Three ions have the configuration $4p^64d^9$, each with its single 4d hole in an orbital of definite $|m|$. Panels (a)–(c) show the possible hole orbitals; panel (d) gives the calculated dipole strength to $4p^54d^{10}$ for linearly polarized light, with the radial integral $R=\langle4d|r|4p\rangle$ held fixed.

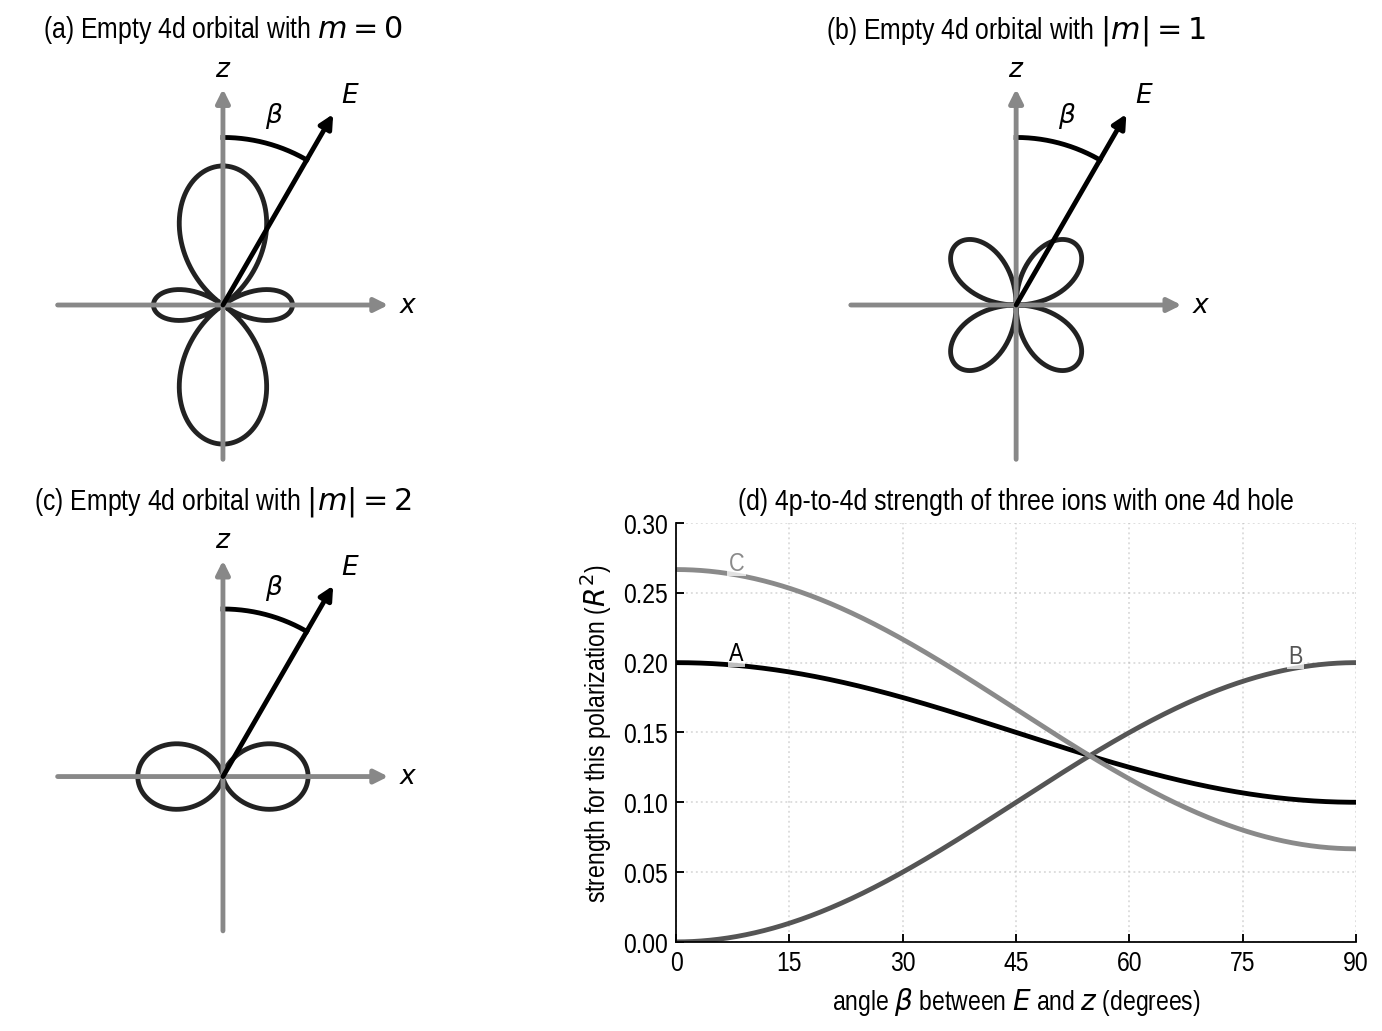

**Exercise.** In a gas of such ions, a fraction $w$ has the hole in $m=0$ and the rest in $|m|=2$, without coherence between them. The mean strength per ion follows curve A at every $\beta$. Find $w$. Could this measurement distinguish the gas from one with all holes in a single $|m|$?

**Solution.** Light polarized along $z$ conserves $m$. No 4p orbital has $|m|=2$, so that hole gives the curve starting at zero, B. For the others, the squared angular elements at $\beta=0$ are $\tfrac4{15}$ for $m=0$ (C) and $\tfrac15$ for $|m|=1$ (A).

At the left edge, only the $m=0$ ions absorb:

$$w\,C(0)=A(0),\qquad w\approx\frac{0.20}{0.27}\approx0.74,$$

or exactly $\tfrac15/\tfrac4{15}=\tfrac34$.

One angle suffices because each curve is linear in $\cos^2\beta$ and all three share one crossing point. Any mixture passes through it too, so matching A at one other angle matches it everywhere.

The measurement therefore cannot distinguish this 3:1 mixture from a gas with every hole in $|m|=1$.